# Ignition of autocatalytic etching in a urea bath: what if the scavenger runs low?

## Question

A model bath etches silicon with nitrous acid as autocatalyst and contains urea as a scavenger. The stirred liquid leaves a boundary layer $0<x<d$ on the flat wafer at $x=0$. The catalyst has concentration $c$ and diffusivity $D$. Surface reaction events occur at the rate $kc(0,t)$ per area, each with a net gain of $g$ catalyst molecules. Write $K=gk$, a velocity. The bulk holds no catalyst, so $c(d,t)=0$. Motion of the etched surface and flow inside the layer are left out of the model.

1. Take first-order decay with constant $k_d$ and derive the ignition threshold. **(5 marks)**
2. State where constant urea enters, and find the balance of urea and catalyst when it is dropped. **(5 marks)**
3. Derive the first correction to the threshold. **(7 marks)**
4. Decide what the corrected value means for ignition. **(3 marks)**
5. Evaluate the correction for the bath specified in part 5. **(5 marks)**

## Solution

### 1. Threshold with constant urea

The catalyst obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-k_dc,\qquad -D\left.\frac{\partial c}{\partial x}\right|_0=Kc(0,t),\qquad c(d,t)=0 .$$

Try $c\propto e^{\sigma t}\sinh[q(d-x)]$ with $q=\sqrt{(k_d+\sigma)/D}$. The surface condition gives

$$K=Dq\coth(qd).$$

The growth rates are real, because the linear problem is self-adjoint. The right side rises with $q$, since

$$\frac{\mathrm d}{\mathrm dz}(z\coth z)=\frac{\sinh z\cosh z-z}{\sinh^2z}>0\qquad(z>0),$$

and it grows without bound. A mode with $\sigma>0$ therefore exists if and only if $K$ exceeds the value at $\sigma=0$:

$$\boxed{K>K_0=\frac DL\coth\frac dL,\qquad L=\sqrt{D/k_d}.}$$

For slow decay, $d\ll L$, this becomes $gkd/D>1$. For fast scavenging, $d\gg L$, it becomes $gk>D/L$. Since $K_0\to\infty$ as $d\to0$, sufficiently strong stirring extinguishes a small disturbance at any fixed $K$.

### 2. The assumption and its replacement

The assumption sits in the symbol $k_d$. Let scavenging be first order in each partner, with catalyst loss rate $k_2uc$, where $u$ is the urea concentration. Then $k_d=k_2u_b$ is constant only if $u$ keeps its bulk value $u_b$ throughout the layer.

Now let urea be consumed. Each catalyst molecule removed takes $\nu$ urea molecules with it. For the assumed net reaction

$$\mathrm{CO(NH_2)_2+2\,HNO_2\rightarrow CO_2+2\,N_2+3\,H_2O}$$

the value is $\nu=$ 0.5. With urea diffusivity $D_u$, a steady layer satisfies

$$Dc''=k_2uc,\qquad D_uu''=\nu k_2uc,$$

$$-Dc'(0)=Kc_s,\quad c(d)=0,\quad u'(0)=0,\quad u(d)=u_b .$$

Here $c_s=c(0)$, and the wafer itself neither consumes nor releases urea.

Eliminate the reaction term: $(D_uu-\nu Dc)''=0$, so $D_uu-\nu Dc$ is linear in $x$. Its slope at the wafer is $\nu Kc_s$, and its value at $x=d$ is $D_uu_b$. The fractional urea depletion $\theta=1-u/u_b$ is therefore

$$\theta(x)=\frac{\nu}{D_uu_b}\left[Kc_s(d-x)-Dc(x)\right].\tag{A}$$

This relation holds at any amplitude. Since $u''\ge0$ and $u'(0)=0$, urea is lowest at the wafer and rises towards the bulk, so $\theta\ge0$.

### 3. First correction

Let $\varphi(x)=\sinh[(d-x)/L]/\sinh(d/L)$. It satisfies $\varphi''=\varphi/L^2$, $\varphi(0)=1$, $\varphi(d)=0$ and $\varphi'(0)=-K_0/D$. The catalyst equation reads

$$c''-\frac{c}{L^2}=-\frac{\theta c}{L^2}.$$

Multiply by $\varphi$ and integrate over the layer. Two integrations by parts turn the left side into

$$\left[\varphi c'-\varphi'c\right]_0^d=\frac{(K-K_0)c_s}{D}.$$

Hence

$$K_0-K=\frac{D}{L^2c_s}\int_0^d\varphi\,c\,\theta\,\mathrm dx .\tag{B}$$

The right side is positive for a steady layer with catalyst in it. Urea depletion thus lowers the value of $K$ at which the layer sustains itself.

For the first correction, put $c=c_s\varphi$ and $K=K_0$ on the right of (A) and (B). Define

$$s=\frac dL,\qquad y=\frac{d-x}{L},\qquad \varepsilon=\frac{\nu Dc_s}{D_uu_b}.$$

Then $\theta=\varepsilon(y\coth s-\varphi)$, with $\varphi=\sinh y/\sinh s$, and

$$K_0-K=\frac DL\,\varepsilon\int_0^s\varphi^2\,(y\coth s-\varphi)\,\mathrm dy .$$

The two integrals needed are

$$\int_0^sy\sinh^2y\,\mathrm dy=\frac{s\sinh s\cosh s}{2}-\frac{\sinh^2s}{4}-\frac{s^2}{4},$$

$$\int_0^s\sinh^3y\,\mathrm dy=\frac{\cosh^3s-3\cosh s+2}{3}.$$

Dividing by $K_0=(D/L)\coth s$ gives the corrected value $K_*$:

$$\boxed{K_*=K_0\left[1-\varepsilon B(s)\right]+O(\varepsilon^2),}$$

$$B(s)=\frac{s\coth s}{2}-\frac14-\frac{s^2}{4\sinh^2s}-\frac{\cosh^3s-3\cosh s+2}{3\sinh^2s\cosh s}.$$

The expansion is in $\varepsilon$ at fixed $s$.

**Check by fast scavenging.** For $s\gg1$, $B\to s/2-7/12$. From (A), the depletion at the wafer is, to first order,

$$\theta_s=\varepsilon(s\coth s-1).$$

The ratio $\varepsilon B/\theta_s$ tends to $1/2$ as $s\to\infty$. This agrees with $K_0\simeq D/L=\sqrt{Dk_2u_b}$: replacing $u_b$ by $u_b(1-\theta_s)$ lowers the square root by the fraction $\theta_s/2$ to first order.

### 4. Meaning for ignition

$K_0$ remains the threshold for an infinitesimal disturbance, because $\varepsilon\to0$ as $c_s\to0$. $K_*$ belongs to a layer that already carries the surface concentration $c_s$, together with its steady catalyst and urea profiles.

Start from these profiles and change $K$ at time zero. More catalyst speeds the loss of urea, and more urea speeds the loss of catalyst. The system is competitive, and the comparison principle for such two-species reaction–diffusion systems applies:

- If $K>K_*$, the surface produces more than the steady flux. Catalyst then rises and urea falls monotonically in time.
- If $K<K_*$, catalyst falls and urea rises monotonically.

On the first-order branch, a larger $K$ belongs to a smaller $c_s$. In the first case the branch therefore has no state at higher $c_s$ where the rise could stop. In the second case it has no nonzero state at lower $c_s$, and the catalyst dies out. To this order, $K_*$ is the ignition threshold of the prepared layer.

Solving $K=K_*$ for the concentration gives the smallest prepared surface concentration that ignites at a given $K<K_0$:

$$c_{\min}=\frac{D_uu_b}{\nu D\,B(s)}\left(1-\frac{K}{K_0}\right).$$

### 5. Size in the urea bath

The model bath has $u_b=$ 500 mol/m³ of urea, and the prepared layer has $c_s=$ 20 mol/m³ of nitrous acid at the wafer. The assumed transport and rate parameters are $D=$ 2 × 10⁻⁹ m²/s, $D_u=$ 10⁻⁹ m²/s and $k_d=$ 20 s⁻¹. They give

$$L=\sqrt{D/k_d}$$

equal to 10 µm, and $\varepsilon=$ 0.0400. Two stirring conditions are compared at the same $c_s$.

| Quantity | Weaker stirring | Stronger stirring |
|---|---:|---:|
| $d$ (µm) | 50 | 20 |
| $s=d/L$ | 5 | 2 |
| $K_0$ (µm/s) | 200.0 | 207.5 |
| $B(s)$ | 1.92 | 0.415 |
| Urea depletion at wafer, $\theta_s$ (%) | 16.0 | 4.30 |
| Fall of threshold, $\varepsilon B$ (%) | 7.66 | 1.66 |
| $K_*$ (µm/s) | 184.7 | 204.0 |

**Answer.** With the thicker layer, dropping the assumption of constant urea lowers the ignition threshold by 7.66 % to first order. These are results of the model bath and its assumed parameters.

**Bound from the full steady equations.** Equation (B) shows $K<K_0$, so (A) limits the wafer depletion to at most $\theta_s=\varepsilon(s\coth s-1)$. Urea is lowest at the wafer. Replacing the whole profile by the uniform value $u_b(1-\theta_s)$ therefore weakens scavenging everywhere and gives a lower bound on the self-sustaining $K$:

$$\frac{K}{K_0}\ge\frac{r\coth(rs)}{\coth s},\qquad r=\sqrt{1-\theta_s}.$$

For the thicker layer, the fall in the full steady problem is thus at most 8.34 %. The first-order result lies below this bound.

**Effect on stirring.** Thinning the layer raises $K_0$ by 3.72 %, but raises $K_*$ by 10.5 %, more than twice as much. The additional rise comes from urea supply: a thinner layer leaves less depletion at the wafer. Constant urea therefore understates how strongly this change of stirring opposes ignition of the prepared layer.

The threshold value of $K$ is plotted against the layer thickness $d$ for an infinitesimal disturbance ($K_0$) and, to first order, for the prepared layer ($K_*$), with $c_s=$ 20 mol/m³, $u_b=$ 500 mol/m³ and the other bath parameters held fixed. As the layer thickens, $K_0$ levels off while $K_*$ keeps falling, so the gap between them widens.

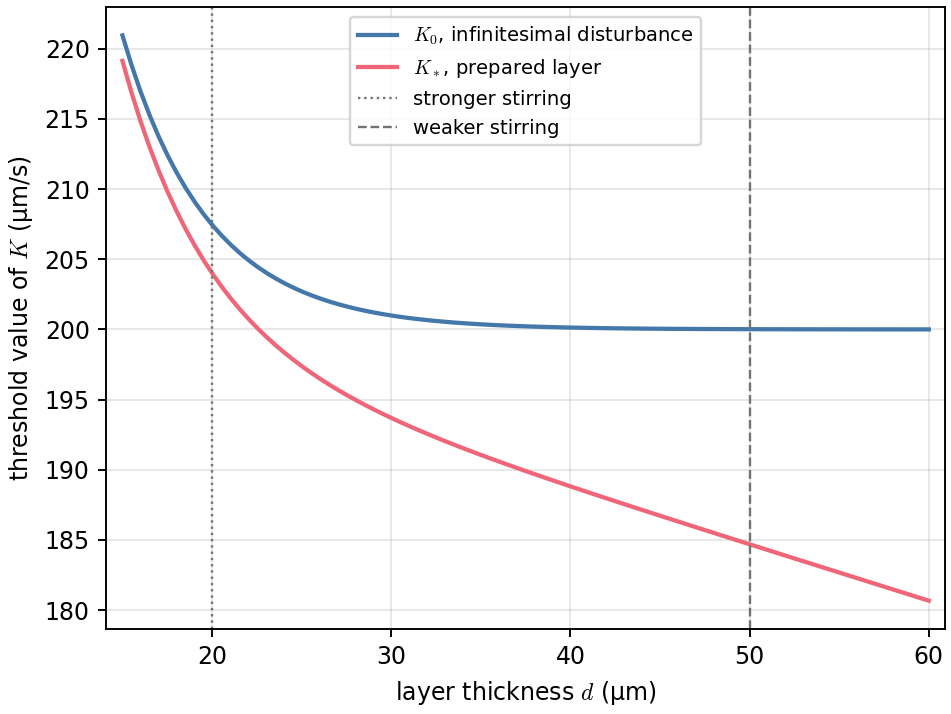

**Ignition below the uncorrected threshold.** Take the thicker layer at $K=$ 0.95 $K_0$. The linear condition of part 1 predicts decay. The corrected condition gives $c_{\min}=$ 13.0 mol/m³, which is below the stated $c_s$. The prepared layer therefore ignites to first order, whereas an infinitesimal disturbance decays.

## Mark allocation

- **Part 1:** modes 2, surface condition 1, monotonicity and threshold 2.
- **Part 2:** location of the assumption 1, coupled equations 2, relation (A) 2.
- **Part 3:** identity (B) 3, first-order substitution 2, integrals and $B(s)$ 2. A positive sign for the correction loses 1 mark.
- **Part 4:** distinction between the two disturbances 1, direction of change on each side of $K_*$ 2.
- **Part 5:** $L$ and $\varepsilon$ 1, threshold fall 2, comparison of stirring 1, ignition decision 1.